\section*{Question}

A model silicon wafer contains dissolved iron and carries a phosphorus-diffused gettering layer. It is equilibrated at 1100 K and then cooled linearly at 5 K per minute. Predict how the freeze-out temperature of segregation and the final dissolved iron respond to each of these separate changes:
\begin{enumerate}
\item[(a)] the cooling rate is lowered to 1 K per minute;
\item[(b)] the cooling rate is raised to 20 K per minute;
\item[(c)] the prefactor of the gettering rate falls to 1/4;
\item[(d)] the layer binds twice as strongly, so that the equilibrium residue is halved at every temperature, with the gettering rate unchanged;
\item[(e)] the wafer is equilibrated at 1000 K instead, and cooling starts there.
\end{enumerate}
Give sign and size by reasoning first, then calculate.

\section*{Model and conventions}

Let $u$ be the fraction of all iron that is still dissolved in the wafer, $T$ the absolute temperature and $B>0$ the cooling rate, so that $dT/dt=-B$. The ramp is continued to $T=0$. The model is
\begin{equation}
\frac{du}{dt}=-r\,(u-u_{\rm eq}),\qquad r=r_0e^{-Q/(k_BT)},\qquad u_{\rm eq}=A\,e^{-H/(k_BT)} .
\label{model}
\end{equation}
The assumed parameters are $r_0=20$ s$^{-1}$, $Q=0.7$ eV, $H=0.6$ eV and $A=20$. All numerical results below belong to this model.

\section*{The freeze-out temperature}

The rate integral that remains below $T$ is $J(T)=B^{-1}\int_0^T r\,dT'$. With $y=Q/(k_BT')$ and $x=Q/(k_BT)$, one integration by parts gives
\begin{equation}
J=\Lambda\int_x^\infty\frac{e^{-y}}{y^2}\,dy
=\Lambda\left[\frac{e^{-x}}{x^2}-2\int_x^\infty\frac{e^{-y}}{y^3}\,dy\right],
\qquad \Lambda=\frac{r_0Q}{k_BB}.
\label{J}
\end{equation}
The last integral is positive and smaller than $e^{-x}/x^3$. Hence
\begin{equation}
J(T)=\frac{r(T)\,k_BT^2}{QB}\,(1-\delta),\qquad 0<\delta<\frac{2k_BT}{Q}.
\end{equation}
For $Q\gg k_BT$ the bracket tends to one. Setting the leading form to one defines the freeze-out temperature $T_f$:
\begin{equation}
\frac{r(T_f)\,k_BT_f^2}{QB}=1
\quad\Longleftrightarrow\quad x_f^2e^{x_f}=\Lambda
\quad\Longleftrightarrow\quad x_f=\frac{Q}{k_BT_f}=2\,W\!\left(\frac{\sqrt\Lambda}{2}\right),
\label{Tf}
\end{equation}
where $W$ is the positive branch of the Lambert function. The reference ramp has $x_f=9.90$ and $T_f=821$ K. The full integral (\ref{J}) at this temperature is 0.842.

\section*{The final residue}

Since $dJ/dt=-r$, the rate equation becomes $du/dJ=u-u_{\rm eq}$. Multiplication by $e^{-J}$ and integration from the end of the ramp, $J=0$, to its start, $J=J_0$, give
\begin{equation}
u_{\rm end}=u_{\rm start}\,e^{-J_0}+\int_0^{J_0}u_{\rm eq}\,e^{-J}\,dJ .
\label{uend}
\end{equation}
For large $J_0$ the weight $e^{-J}$ has total one and mean $J=1$, so the residue samples equilibrium around $T_f$. In the limit $Q\gg k_BT_f$ at fixed $H/Q$, the factor $T^2$ varies little over the sampled range. Then $J\simeq e^{x_f-x}$ and $u_{\rm eq}\simeq u_{\rm eq}(T_f)\,J^{H/Q}$, which gives
\begin{equation}
u_{\rm end}\simeq\Gamma\!\left(1+\frac HQ\right)u_{\rm eq}(T_f).
\end{equation}
Here the gamma factor is 0.948, so the equilibrium value at $T_f$ serves as the estimate. It is $u_{\rm eq}(T_f)=0.00413$. Equation (\ref{uend}), evaluated with the full $J$, gives $u_{\rm end}=0.00425$. The two differ by less than a tenth.

\section*{Prediction by reasoning}

\textbf{Sign, (a) to (c).} Slower cooling leaves more time at each temperature. Gettering then follows equilibrium further down, so $T_f$ and the residue both fall in (a). Faster cooling raises both in (b). A smaller $r_0$ also raises both in (c). Dividing the rate equation by $dT/dt=-B$ leaves $r_0$ and $B$ in the combination $r_0/B$ alone. Changes (b) and (c) multiply this ratio by the same factor, so their results must be identical.

\textbf{Size, (a) to (c).} Let $B/r_0$ be multiplied by $b$. The logarithm of $x_f^2e^{x_f}=\Lambda$ gives, to first order in $\ln b$,
\begin{equation}
\Delta x_f\simeq-\frac{\ln b}{1+2/x_f},\qquad
\frac{u_{\rm eq}(T_f')}{u_{\rm eq}(T_f)}\simeq b^{\,m},\qquad
m=\frac{H}{Q+2k_BT_f}.
\label{response}
\end{equation}
The exponent is $m=0.713$. Because $H<Q$, it stays below one at every $T_f$. A fourfold cooling rate therefore raises the estimated residue by less than a factor of 4, and a fivefold slower ramp lowers it by less than a factor of 5.

\textbf{(d)} Neither $r$ nor $B$ changes, so $T_f$ stays. Equation (\ref{uend}) is linear in $u_{\rm eq}$, and the starting value is itself an equilibrium value. The residue is therefore halved.

\textbf{(e)} The starting temperature does not enter (\ref{Tf}), so $T_f$ stays. A wafer cooled from 1100 K lags behind the falling equilibrium and passes 1000 K with a slightly larger $u$ than one equilibrated there. By (\ref{uend}) this excess reaches the end multiplied by $e^{-J(T_1)}=7.83 \times 10^{-4}$, where $T_1=1000$ K. The lower start thus gives a slightly smaller residue.

\section*{Calculation}

The predicted columns use (\ref{response}) for (a) to (c) and the arguments above for (d) and (e). The calculated $T_f$ solves (\ref{Tf}) anew. The last column evaluates (\ref{uend}) with the full integral $J$. Ratios refer to the reference ramp.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $T_f$ predicted & $T_f$ calculated & residue ratio & residue ratio\\
 & (K) & (K) & predicted & calculated\\
\hline
(a) & 723 & 722 & 0.317 & 0.311\\
(b) & 929 & 928 & 2.69 & 2.66\\
(c) & 929 & 928 & 2.69 & 2.66\\
(d) & 821 & 821 & 1/2 & 0.500\\
(e) & 821 & 821 & 1 & 1.00\\
\hline
\end{tabular}
\end{center}

For (a) to (c) the predicted and calculated residue ratios agree within one twentieth. In (e) the residue falls by less than one thousandth of its value.

The final dissolved fraction $u_{\rm end}$ is plotted against the cooling rate $B$ for a start at 1100 K, with $r_0=20$ s$^{-1}$, $Q=0.7$ eV, $H=0.6$ eV and $A=20$ held fixed. The points from the full integral at 1, 5 and 20 K per minute lie close to the estimate $u_{\rm eq}(T_f)$. The estimate rises less steeply than the line proportional to $B$, which is drawn through its value at 5 K per minute.

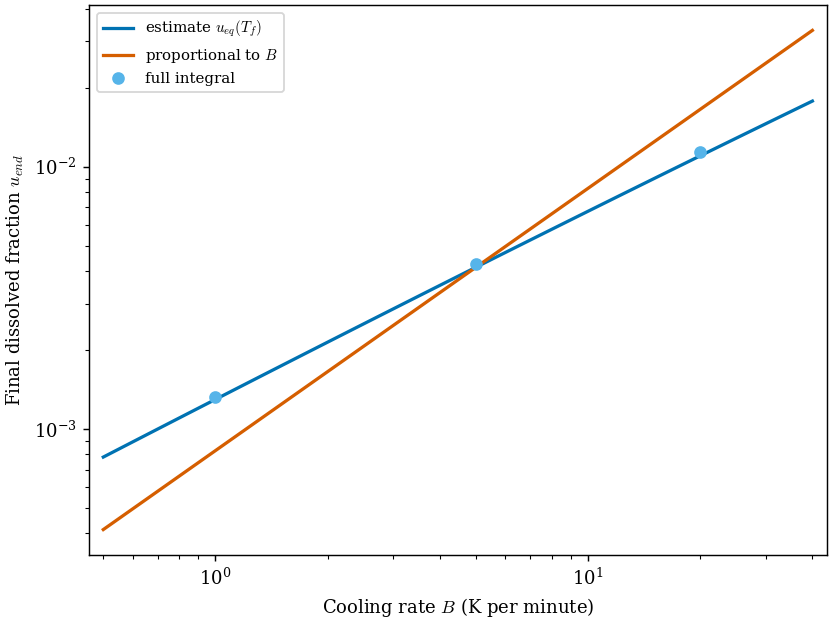

\section*{Answer}

Slowing the ramp to 1 K per minute shifts $T_f$ by −98.7 K and multiplies the residue by 0.311. Raising the rate to 20 K per minute shifts $T_f$ by $+$107 K and multiplies the residue by 2.66; quartering $r_0$ does the same. Stronger binding halves the residue at unchanged $T_f$. The lower start leaves $T_f$ unchanged and lowers the residue by less than one thousandth, because gettering during the remaining ramp suppresses the difference in starting history.